\section*{Solution key: the ideal mirror behind a WSi detector film}

\textbf{Question.} A WSi detector film lies on a silicon dioxide spacer above a silver mirror and is illuminated at normal incidence from vacuum. The model treats the film as a continuous sheet of real sheet resistance $R_s$ and negligible optical thickness, so that $y=Z_0/R_s$ is real, with $Z_0$ the impedance of free space. The incident medium has index $n_1$. The spacer has real index $n$, thickness $d$ and phase thickness $p=n\omega d/c$. For an ideal mirror the absorbed fraction is
\begin{equation}
A_0=\frac{4n_1y}{(n_1+y)^2+n^2\cot^2 p},
\label{ideal}
\end{equation}
which equals 1 for $y=n_1$ and $p$ an odd multiple of $\pi/2$.

Find where the ideal mirror enters, derive the first correction for a mirror of finite complex index, and evaluate it at a vacuum wavelength $\lambda=$ 1310 nm. Use $n_1=$ 1, $y=n_1$, an assumed spacer index $n=$ 1.45 and an assumed mirror index $\nu+i\kappa$ with $\nu=$ 0.2 and $\kappa=$ 9. The numerical results belong to this model stack.

\subsection*{(a) Where the assumption enters [5 marks]}

Fields vary as $e^{-i\omega t}$. Let $h=Z_0H$, with the sign of $H$ chosen so that $h/E$ equals the index for a wave travelling towards the mirror. The mirror is thick enough to carry the inward, decaying wave alone. At its surface, therefore,
\begin{equation}
E=z\,h,\qquad z=\frac{1}{\nu+i\kappa}=r-ix,\qquad
r=\frac{\nu}{\nu^2+\kappa^2},\quad x=\frac{\kappa}{\nu^2+\kappa^2}.
\label{z}
\end{equation}
Carrying $E$ and $h$ up through the spacer gives
\begin{equation}
E_d=E\cos p-\frac{i}{n}\,h\sin p,\qquad
h_d=h\cos p-i\,nE\sin p .
\end{equation}
With $t=\cot p$, the admittance just below the film is
\begin{equation}
Y_b=\frac{h_d}{E_d}=\frac{n\,(nz+it)}{1+i\,nzt}.
\label{yb}
\end{equation}
At the film $E$ is continuous and $h$ drops by $yE$. The total load is thus $y+Y_b$, and the field at the film is $2n_1/(n_1+y+Y_b)$ times the incident field. The power dissipated in the film, divided by the incident power, is
\begin{equation}
A=\frac{4n_1y}{|n_1+y+Y_b|^2}.
\label{exact}
\end{equation}
The ideal mirror enters at one place: the boundary condition $E=0$, that is $z=0$. Then $Y_b=in\cot p$, and \eqref{exact} becomes \eqref{ideal}.

\subsection*{(b) First correction [6 marks]}

Expand \eqref{yb} to first order in $z$ at fixed $p$:
\begin{equation}
Y_b\simeq in t+n^2(1+t^2)\,z .
\end{equation}
Inserting this in \eqref{exact} and keeping linear terms gives
\begin{equation}
\frac{A-A_0}{A_0}\simeq
-\frac{2n^2(1+t^2)\left[(n_1+y)\,r-n t\,x\right]}{(n_1+y)^2+n^2t^2}.
\label{first}
\end{equation}
The resistance $r$ lowers the film absorption. The reactance $x$ changes it with the sign of $t$: for $0<p<\pi/2$ it raises the absorption, and for $\pi/2<p<\pi$ it lowers it. This is the signature of a shifted resonance.

The change of sign of the reactive term with $t$ is illustrated by the absorbed fraction from \eqref{ideal} and \eqref{exact}, plotted against spacer thickness at $\lambda=$ 1310 nm with $y=n_1=$ 1, $n=$ 1.45, $\nu=$ 0.2 and $\kappa=$ 9. The mirror of finite index gives more absorption than the ideal one for thin spacers and less for thick ones, and its maximum lies at a smaller thickness, near 203 nm instead of 226 nm.

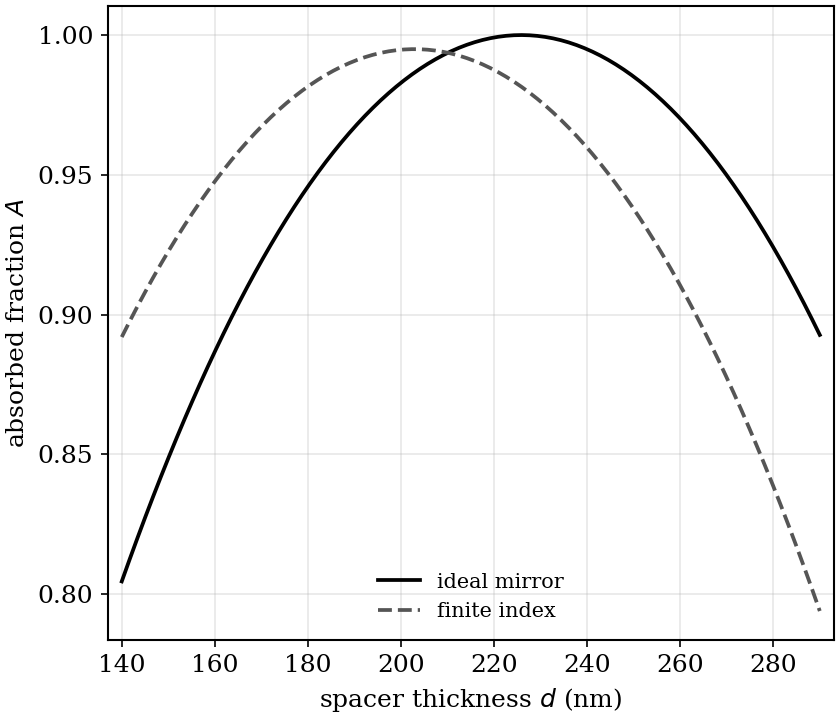

At the ideal design point, $y=n_1$ and $t=0$, the correction reduces to
\begin{equation}
A-1\simeq-\frac{n^2r}{n_1}.
\label{loss}
\end{equation}
The reflected fraction there is $|Y_b|^2/|2n_1+Y_b|^2$, which is of second order in $z$. The linear loss is therefore power absorbed in the mirror.

\subsection*{(c) Shift of the optimum, and bandwidth [5 marks]}

The reactance drops out of \eqref{loss} because $A_0$ is stationary at $t=0$. To find its effect, put $p=\pi/2-q$ with $q$ of the same small order as $z$. Equation \eqref{yb} then gives $Y_b=n^2z+inq$ up to terms of third order, so for $y=n_1$
\begin{equation}
A\simeq\frac{4n_1^2}{(2n_1+n^2r)^2+n^2(q-nx)^2}.
\end{equation}
The maximum lies at $q=nx$. The best spacer is thinner than a quarter wave by a length $\ell$:
\begin{equation}
d_{\rm opt}\simeq\frac{\lambda}{4n}-\ell,\qquad \ell=\frac{\lambda x}{2\pi}.
\label{dopt}
\end{equation}
If the spacer is left at exactly a quarter wave, $Y_b=n^2z$ holds without expansion, and
\begin{equation}
A_{\lambda/4}=\left[\left(1+\frac{n^2r}{2n_1}\right)^2+\left(\frac{n^2x}{2n_1}\right)^2\right]^{-1}.
\label{quarter}
\end{equation}

For the bandwidth, take $r=0$, let $n$, $n_1$ and $y=n_1$ be independent of frequency, and let $x=\omega\ell/c$ with fixed $\ell$. Equation \eqref{yb} then becomes $Y_b=in\cot(p+\delta)$ with $\tan\delta=nx$. To first order in $\ell$,
\begin{equation}
p+\delta\simeq\frac{n\omega}{c}\,(d+\ell),
\end{equation}
so the stack acts as one with an ideal mirror displaced by $\ell$ into the metal. Half absorption requires $|\cot(p+\delta)|=2n_1/n$. When $d$ is retuned to keep the first resonance at $\omega_0$, the full width at half maximum is
\begin{equation}
\frac{\Delta\omega}{\omega_0}\simeq\frac{4}{\pi}\arctan\frac{2n_1}{n}.
\label{width}
\end{equation}
This is the ideal-mirror width: the correction linear in $\ell$ vanishes.

\subsection*{(d) Size in the model stack [4 marks]}

\begin{itemize}
\item \textbf{Mirror impedance.} Equation \eqref{z} gives $r=$ 0.00247 and $x=$ 0.111.
\item \textbf{Linear loss.} Equation \eqref{loss} gives a loss of 0.519\% of the incident power.
\item \textbf{Spacer thickness.} The ideal quarter wave is 226 nm. The correction is $\ell=$ 23.2 nm, so $d_{\rm opt}=$ 203 nm.
\item \textbf{Spacer not retuned.} Equation \eqref{quarter} gives $A_{\lambda/4}=$ 0.9815, a shortfall of 1.85\%. The reactive term $(n^2x/2n_1)^2$ amounts to 1.36\%. Although of second order, it exceeds the linear loss.
\item \textbf{Spacer retuned.} Equations \eqref{yb} and \eqref{exact} at $d_{\rm opt}$ give $A=$ 0.9950, a shortfall of 0.504\%.
\item \textbf{Bandwidth.} Equation \eqref{width} gives $\Delta\omega/\omega_0=$ 1.20. With the spacer left at the ideal quarter wave, the phase error $nx$ is 17.1\% of the half-width $\arctan(2n_1/n)$ in phase.
\end{itemize}

\textbf{Answer.} Dropping the ideal mirror costs the film a fraction $n^2r/n_1$ of the light, to first order, and moves the best spacer thickness by $-\lambda x/2\pi$. In this model the shift causes the larger part of the shortfall of an uncorrected quarter-wave spacer, and thinning the spacer by 23.2 nm removes that part to the order derived.